Self-limited trapping over the nitride barrier

Consider a stack of metal gate, insulator, AlGaN barrier and GaN. A sheet of electrons, the channel, lies at the AlGaN/GaN interface. At fixed gate voltage, some of these electrons cross the barrier and are captured by states at the insulator/AlGaN interface. The goal is the resulting threshold shift ΔV_th as a function of time t.

Conventions and premises

The coordinate x runs from gate to channel. Potentials V are measured from the channel, q > 0 is the elementary charge, and an electron at potential V has electrostatic energy −qV. The symbol Δ denotes a change since t = 0. Q(t) ≥ 0 is the magnitude of the charge per area captured since t = 0, so the interface gains −Q. The capacitances per area are C_d = ε_d/d_d for the insulator and C_b = ε_b/d_b for the barrier, where ε is the absolute permittivity and d the thickness.

The derivation uses these premises:

1. The layers are laterally uniform. Apart from Q and the channel charge, all charges are fixed, including polarisation charges. The barrier layer contains no space charge.
2. During trapping the channel stays populated and acts as a conducting plane, with its band edge fixed relative to its Fermi level E_F. The field in the GaN just below it is fixed.
3. The conduction-band edge of the barrier layer is highest at the insulator. Its energy there, E_i, lies many kT above E_F.
4. Electrons reach the interface by passing over this peak at constant temperature T. Their transmission depends on their energy above the peak, and a constant fraction of the arriving electrons is captured.
5. Emission from the interface states is neglected, and no charge passes through the insulator.
6. The threshold is read so quickly that Q does not change during the reading.

Step 1. How far does the trapped charge raise the peak?

Pause and predict: gate and channel are both held at fixed potential. Seen from the interface, do the two capacitances act in series or in parallel?

Let ΔF_d and ΔF_b be the changes of the electric field in the insulator and in the barrier. The voltage between gate and channel is fixed, so

ΔF_d d_d + ΔF_b d_b = 0.

Gauss's law at the interface gives

ε_b ΔF_b − ε_d ΔF_d = −Q.

The channel is the zero of potential, so the interface potential changes by ΔV_i = ΔF_b d_b. The first equation then gives ΔF_d = −ΔV_i/d_d. Inserting both fields into Gauss's law yields

(C_b + C_d) ΔV_i = −Q,
ΔV_i = −Q/(C_d + C_b).

The capacitances add, as in a parallel connection. The electron energy at the peak rises by

ΔE_i = −q ΔV_i = qQ/(C_d + C_b).

The peak also stays where it was. Without space charge the band edge is linear across the barrier layer. Its channel end is fixed and its higher, insulator end rises, so the insulator end remains the highest point.

Step 2. What does the higher peak do to the current?

Pause and predict: if the peak rises by kT, by what factor does the trapping current fall?

Many kT above E_F, the occupation of states follows the Boltzmann factor exp[−(E − E_F)/kT]. Let w(E − E_i) collect the transmission and the other weights, which depend on the energy above the peak. The arriving current is then proportional to

∫ w(E − E_i) exp[−(E − E_F)/kT] dE, taken from E_i to ∞.

Substituting u = E − E_i turns this into

exp[−(E_i − E_F)/kT] ∫ w(u) exp(−u/kT) du, taken from 0 to ∞.

The remaining integral does not depend on E_i. A rise ΔE_i therefore multiplies the current by exp(−ΔE_i/kT), and a rise of kT divides it by e.

Let J0 be the magnitude of the trapping current density at t = 0. The captured fraction is constant and nothing is emitted, so

dQ/dt = J0 exp(−Q/Q0), with Q0 = (C_d + C_b) kT/q.

Q0 is the trapped charge that raises the peak by kT.

Step 3. Integrate the rate equation

Pause and predict: each further Q0 of trapped charge divides the rate by e. Which function of time should Q follow?

Separate the variables:

exp(Q/Q0) dQ = J0 dt.

Integrate from Q = 0 at t = 0:

Q0 [exp(Q/Q0) − 1] = J0 t.

Solve for Q:

Q(t) = Q0 ln(1 + t/t0), with t0 = Q0/J0 = (C_d + C_b) kT/(q J0).

Differentiation gives the trapping current density

J(t) = dQ/dt = J0/(1 + t/t0).

The self-limitation acts on the rate: J falls steadily, while the logarithm in Q has no upper bound of its own.

Step 4. Convert trapped charge into threshold shift

Pause and predict: should Q now be divided by C_d + C_b, as in Step 1, or by another capacitance?

The threshold is the gate voltage at which the channel holds a chosen small charge. Compare two threshold readings, one before and one after trapping. The channel charge is the same in both, and so is the field below the channel. Gauss's law at the channel then makes the barrier field the same in both, so the interface potential relative to the channel is also the same.

Between the two readings ΔF_b = 0, and Gauss's law at the insulator/AlGaN interface reduces to

−ε_d ΔF_d = −Q, or ΔF_d = Q/ε_d.

The gate voltage must supply the additional drop across the insulator:

ΔV_th = ΔF_d d_d = Q/C_d.

The divisor is C_d alone, because the gate voltage is now adjusted to restore the channel charge. In Step 1 the gate voltage was fixed and the interface potential moved.

Inserting Q(t) gives the result:

ΔV_th(t) = (kT/q)(1 + C_b/C_d) ln(1 + t/t0),
t0 = (C_d + C_b) kT/(q J0).

The shift is positive: a more positive gate voltage is needed to offset the trapped electrons.

Step 5. Check the limits and the populated channel

Pause and predict: which parts of the curve depend on J0?

For t ≪ t0, ln(1 + t/t0) ≈ t/t0, and the shift becomes ΔV_th ≈ J0 t/C_d. This is charge arriving at the initial rate, before the feedback acts.

For t ≫ t0, a tenfold increase in time adds

S = (kT/q)(1 + C_b/C_d) ln 10.

This slope does not contain J0. In this range J0 sets the position of the curve on the logarithmic time axis through t0.

Premise 2 can be checked as well. At fixed gate voltage, Step 1 gives ΔF_b = −Q/[(C_d + C_b) d_b]. Since the field below the channel is fixed, Gauss's law there changes the channel charge by

−ε_b ΔF_b = +Q C_b/(C_d + C_b).

A positive change means fewer electrons. If n0 is the initial channel density, the density after trapping is

n = n0 − (Q/q) C_b/(C_d + C_b).

This value must remain well above zero for the channel to stay populated.

Numerical illustration

Take 20 nm of Al2O3 on 20 nm of AlGaN over GaN at 300 K. The model uses assumed relative permittivities of 9 for the insulator and 10 for the barrier, an assumed initial trapping current density J0 = 10⁻⁶ A/cm² and an assumed initial channel density n0 = 8 × 10¹² cm⁻². The trapping time is 1000 s.

The capacitances are C_d = 0.00398 F/m² and C_b = 0.00443 F/m². With kT/q = 0.0259 V, they give

Q0/q = 1.36 × 10¹¹ cm⁻²,
t0 = 0.0217 s.

Pause and predict: the trapping time is more than a thousand times t0. Is the shift also more than a thousand times its prefactor (kT/q)(1 + C_b/C_d)?

It is not, because the time enters through a logarithm: ln(1 + t/t0) = 10.7. The results are

threshold shift: ΔV_th = 0.586 V,
late slope: S = 0.126 V per decade of time,
trapped density: Q/q = 1.46 × 10¹² cm⁻²,
rise of the peak: ΔE_i = 0.278 eV,
remaining trapping current: J/J0 = 2.17 × 10⁻⁵.

The channel density falls from 8 × 10¹² cm⁻² to 7.23 × 10¹² cm⁻², so the model channel remains populated. These values belong to the model stack with its assumed parameters.

How does the threshold shift change if the assumed J0 is ten times larger or smaller? The plot shows ΔV_th against trapping time on a logarithmic axis for three values of J0, with 20 nm of insulator and 20 nm of barrier at 300 K and the permittivities given above. Each tenfold increase in J0 moves the curve one decade towards shorter times, while the late slope S stays the same.

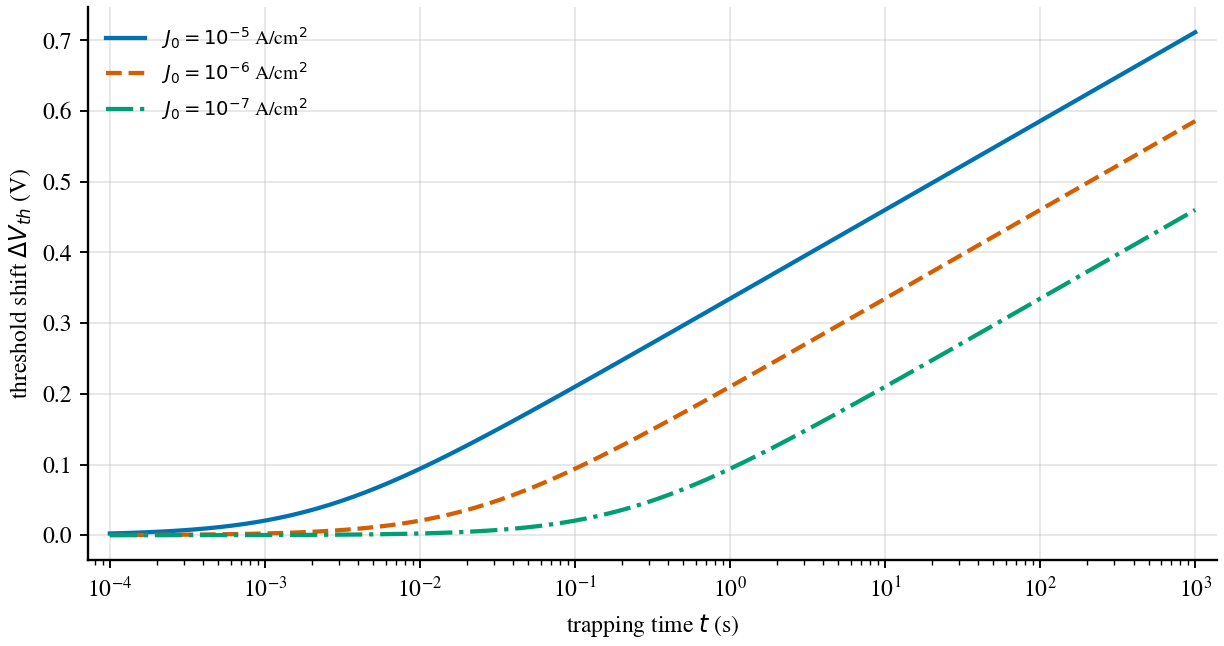

